\section{Diffusion faster than viscosity suggests: scaling of the Stokes--Einstein violation}

\subsection{Two averages over one distribution}

An undercooled phase-change liquid is modelled as many small regions, each with its own relaxation time $\tau$. Angle brackets denote the average over regions, weighted by volume. The premises are:
\begin{itemize}
\item After a small step strain, the stress in a region decays as $G\,e^{-t/\tau}$, with the same modulus $G$ in all regions, and the stresses add by volume.
\item Atoms are spread over the regions in proportion to volume. In a region they make uncorrelated jumps of length $a$ at the rate $1/\tau$.
\item A region taken alone obeys the Stokes--Einstein relation for a sphere of radius $R$ with stick boundary conditions.
\end{itemize}
The viscosity is the time integral of the stress relaxation modulus, and the diffusion coefficient is one sixth of the mean-square displacement per unit time:
\begin{equation}
\eta=\int_0^\infty G\,\langle e^{-t/\tau}\rangle\,dt=G\langle\tau\rangle,
\qquad
D=\frac{a^2}{6}\left\langle\frac1\tau\right\rangle .
\end{equation}
The third premise sets $Ga^2/6=k_BT/(6\pi R)$. The enhancement over a homogeneous liquid at the same temperature is therefore
\begin{equation}
H\equiv\frac{6\pi R\,D\eta}{k_BT}=\langle\tau\rangle\left\langle\frac1\tau\right\rangle .
\end{equation}
When both averages are finite, the Cauchy--Schwarz inequality gives $1=\langle\tau^{1/2}\tau^{-1/2}\rangle^2\le H$. Equality requires one common $\tau$. Slow regions weigh most in $\eta$ and fast regions weigh most in $D$, so a spread of times raises the product.

\subsection{Dimensional analysis}

Let each region have a barrier $E$ and $\tau=\tau_0e^{E/k_BT}$. The barriers follow a Gaussian with centre $\bar E$ and width parameter $\sigma$, cut off symmetrically at $|E-\bar E|=W$ with $W<\bar E$, and then normalised. The quantities $\tau_0$, $\bar E$, $\sigma$, $W$, $R$ and $a$ are taken as independent of temperature.

Multiplying all $\tau$ by one factor leaves $H$ unchanged, so $\tau_0$ and $\bar E$ drop out. Three energies remain, $\sigma$, $W$ and $k_BT$, and they form two independent ratios:
\begin{equation}
s=\frac{\sigma}{k_BT},\qquad r=\frac{W}{\sigma},\qquad H=H(s,r).
\end{equation}
Cooling raises $s$ at fixed $r$. The cutoff in units of thermal energy is $w=W/k_BT=rs$.

\subsection{The closed form}

Put $z=(E-\bar E)/\sigma$. Let $\varphi(x)=e^{-x^2/2}/\sqrt{2\pi}$, let $\Phi$ be its cumulative integral from $-\infty$, and let $N=2\Phi(r)-1$. Completing the square, $\varphi(z)e^{sz}=e^{s^2/2}\varphi(z-s)$, gives
\begin{equation}
m(s,r)=\langle e^{sz}\rangle
=e^{s^2/2}\,\frac{\Phi(r-s)+\Phi(r+s)-1}{N}.
\end{equation}
The distribution of $z$ is symmetric, so $\langle e^{-sz}\rangle=m$ as well, and
\begin{equation}
H=m(s,r)^2 .
\end{equation}
For $r\to\infty$ the distribution of $\tau$ is lognormal, $\ln\tau$ has variance $s^2$, and
\begin{equation}
H=e^{s^2}.
\end{equation}
The shifted Gaussian also shows which regions matter. The average time is collected around $z=s$ and the average rate around $z=-s$. On the scale of $\ln\tau$ these two groups lie $2s^2$ apart.

A finite cutoff lowers $H$ at given $s>0$. By symmetry $m=\langle\cosh sz\rangle$, and $\cosh sz$ grows with $|z|$, so removing the values $|z|>r$ reduces the average.

\subsection{Small and large $s$ at fixed cutoff}

\paragraph{Small $s$.} Expand $m$ in the even moments of $z$. Integration by parts gives
\begin{equation}
v=\langle z^2\rangle=1-\frac{2r\varphi(r)}{N},\qquad
\langle z^4\rangle=3v-\frac{2r^3\varphi(r)}{N}.
\end{equation}
Squaring $m=1+vs^2/2+\langle z^4\rangle s^4/24+\dots$ yields
\begin{equation}
H=1+vs^2+\left(\frac{v^2}{4}+\frac{\langle z^4\rangle}{12}\right)s^4+O(s^6).
\end{equation}
Without a cutoff, $v=1$ and $\langle z^4\rangle=3$, which reproduces $e^{s^2}=1+s^2+s^4/2+\dots$.

\paragraph{Large $s$.} At fixed $r$ the integral for $m$ is dominated by the upper edge. Set $z=r-u$ and $\delta=s-r$:
\begin{equation}
m=\frac{\varphi(r)e^{rs}}{N}\int_0^{2r}e^{-\delta u-u^2/2}\,du .
\end{equation}
Extending the upper limit to infinity changes $m$ by a relative amount of order $e^{-2rs}$. Expanding $e^{-u^2/2}$ then gives $1/\delta-1/\delta^3+\dots$ for the integral, so that
\begin{equation}
H\simeq\left[\frac{\varphi(r)}{N(s-r)}\right]^2e^{2rs}
\left[1-\frac{2}{(s-r)^2}\right].
\end{equation}
The leading exponent has changed from $s^2\propto1/T^2$ to $2rs=2W/k_BT\propto1/T$.

\subsection{Large and small $r$}

\paragraph{Large $r$.} Let $Q(x)=1-\Phi(x)$. At fixed $s>0$ the closed form becomes
\begin{equation}
H=e^{s^2}\left[\frac{1-Q(r-s)-Q(r+s)}{1-2Q(r)}\right]^2
\simeq e^{s^2}\left[1-2Q(r-s)\right],
\end{equation}
because $Q(r)/Q(r-s)$ and $Q(r+s)/Q(r-s)$ vanish as $r\to\infty$. The edge integral above also gives $Q(x)\simeq\varphi(x)/x$ for large $x$. The correction is thus governed by the distance $r-s$ between the cutoff and the regions that carry the average.

\paragraph{Small $r$.} Hold $w=rs$ fixed and write $z=ry$ with $|y|\le1$. The weight is proportional to $1-r^2y^2/2$ to second order in $r$. With $U(w)=\sinh w/w$, the flat distribution gives $\langle e^{wy}\rangle=U$, $\langle y^2e^{wy}\rangle=U''$ and $\langle y^2\rangle=1/3$. Hence
\begin{equation}
H\simeq U^2\left[1-r^2\left(\frac{U''}{U}-\frac13\right)\right]
=\frac{\sinh^2w}{w^2}\left[1-r^2\left(\frac23-\frac{2\coth w}{w}+\frac{2}{w^2}\right)\right].
\end{equation}
At leading order $\sigma$ has disappeared, and the cutoff energy alone sets the scale.

\subsection{Where the crossovers lie}

The weak regime ends where the first correction reaches one, $vs^2=1$. This defines
\begin{equation}
T_w=\frac{\sqrt v\,\sigma}{k_B}.
\end{equation}
For $r\gg1$ it tends to $\sigma/k_B$. For $r\ll1$, where $v\simeq r^2/3$, it tends to $W/(\sqrt3\,k_B)$.

The cutoff takes over where the dominant regions reach the edge, $s=r$:
\begin{equation}
T_c=\frac{\sigma^2}{k_BW}.
\end{equation}
Taking $r\to\infty$ at fixed $r-s$ gives a crossover function that joins the two sides:
\begin{equation}
H\simeq e^{s^2}\,\Phi(r-s)^2 .
\end{equation}
At $s=r$ it equals one quarter of the lognormal value. Since $T_w/T_c=r\sqrt v$, a strong lognormal window between the two temperatures requires $r\sqrt v>1$.

The enhancement $H$ from the closed form is plotted on a logarithmic scale against $s$, with the cutoff ratio held at $r=1$, 2 and 3, together with the lognormal limit $e^{s^2}$. The smaller $r$ is, the earlier the curve falls visibly below the lognormal one. At large $s$ the lognormal curve keeps steepening, while the curves with a cutoff straighten towards the exponential growth of the edge-dominated regime.

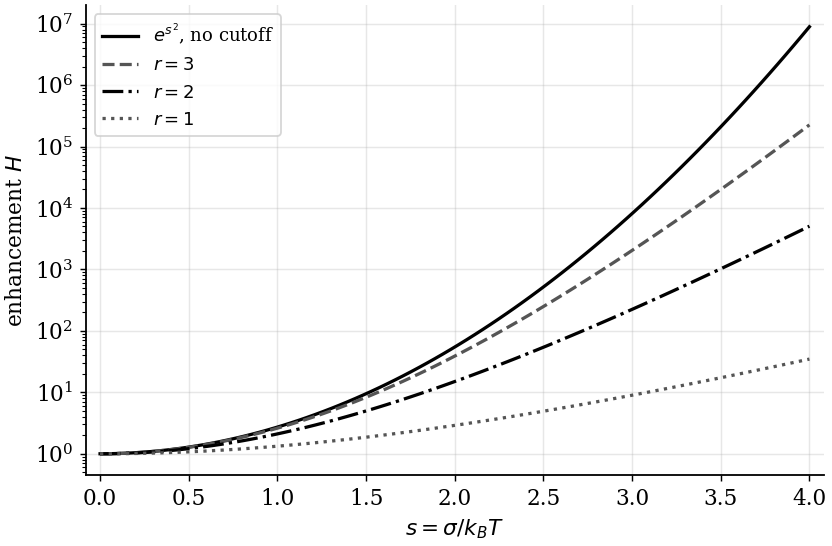

\begin{center}
\begin{tabular}{lll}
\hline
Regime & Condition & Leading $H$\\
\hline
Weak spread & $s\ll1$, $r$ fixed & $1+vs^2$\\
Strong lognormal & $s\gg1$, $r-s\gg1$ & $e^{s^2}$\\
Crossover & $r\gg1$, $r-s$ fixed & $e^{s^2}\Phi(r-s)^2$\\
Edge-dominated & $s-r\gg1$, $rs\gg1$ & $[\varphi(r)/N(s-r)]^2e^{2rs}$\\
Narrow cutoff & $r\ll1$, $w$ fixed & $\sinh^2w/w^2$\\
\hline
\end{tabular}
\end{center}

\subsection{The gap between activation energies}

Let $\beta=1/k_BT$, and define the apparent energies $E_\eta=d\ln(\eta/T)/d\beta$ and $E_D=-d\ln D/d\beta$. The premises make $G$ proportional to $T$, so $\eta/T\propto\langle\tau\rangle$. The definition of $H$ then gives
\begin{equation}
E_\eta-E_D=\frac{d\ln H}{d\beta}=2\sigma\,z_s,
\qquad
z_s=\frac{\langle ze^{sz}\rangle}{\langle e^{sz}\rangle}
=s+\frac{\varphi(r+s)-\varphi(r-s)}{\Phi(r-s)+\Phi(r+s)-1}.
\end{equation}
For small $s$ the gap is $2v\sigma^2/k_BT$. In the lognormal limit it is $2\sigma^2/k_BT$. Since $z_s$ is an average of values no larger than $r$, the gap cannot exceed $2W$. For $s\to\infty$ the edge formula gives $z_s\simeq r-1/(s-r)$, and the gap approaches that bound.

\subsection{Numbers for a phase-change memory liquid}

The example is a model liquid of the Ge$_2$Sb$_2$Te$_5$ kind. Its assumed parameters are a glass transition temperature of 400 K, a barrier width $\sigma$ of 0.08 eV and a cutoff $W$ of 0.2 eV. The results belong to this model.

The ratio $r$ is 2.50. The weak-spread crossover lies at $T_w$ = 886 K and the cutoff crossover at $T_c$ = 371 K. The chosen working temperature of 420 K lies between them, 20 K above the model's glass transition.

\begin{center}
\begin{tabular}{llll}
\hline
$T$ (K) & $s$ & $e^{s^2}$ & $H$ with cutoff\\
\hline
420 & 2.21 & 132 & 51.2\\
500 & 1.86 & 31.4 & 17.6\\
700 & 1.33 & 5.81 & 4.61\\
1000 & 0.928 & 2.37 & 2.15\\
\hline
\end{tabular}
\end{center}

At the working temperature the crossover function gives 49.9, which is 2.47 percent below the closed form. The gap $E_\eta-E_D$ is 0.254 eV, compared with 0.354 eV for a lognormal without cutoff and the bound of 0.400 eV.

To turn $H$ into atomic motion, take an assumed viscosity of 10¹⁰ Pa s at the working temperature and an assumed radius $R$ of 0.15 nm. The homogeneous relation $D_h=k_BT/(6\pi\eta R)$ gives 2.05 × 10⁻⁴ nm$^2$/s. The heterogeneous liquid has $D=HD_h$, or 0.0105 nm$^2$/s.

The time for a root-mean-square displacement $\ell$ along one axis is $\ell^2/(2D)$. For $\ell$ = 1 nm it is 2440 s by the homogeneous relation and 47.6 s with heterogeneity. A diffusion time estimated from viscosity alone is too long by the factor $H$, and a diffusion length at fixed time is too short by $\sqrt H$.

The inverse reading needs the same care. Suppose $H$ is known at the working temperature and is interpreted as $e^{s^2}$. The inferred width is then $k_BT\sqrt{\ln H}$ = 0.0718 eV, below the true $\sigma$ of the model, because the cutoff has reduced $H$. Data that reach both the lognormal and the edge-dominated regime separate the two parameters: $\ln H$ varies as $1/T^2$ in the lognormal regime and yields $\sigma$, while its slope against $1/k_BT$ approaches $2W$ in the edge-dominated regime.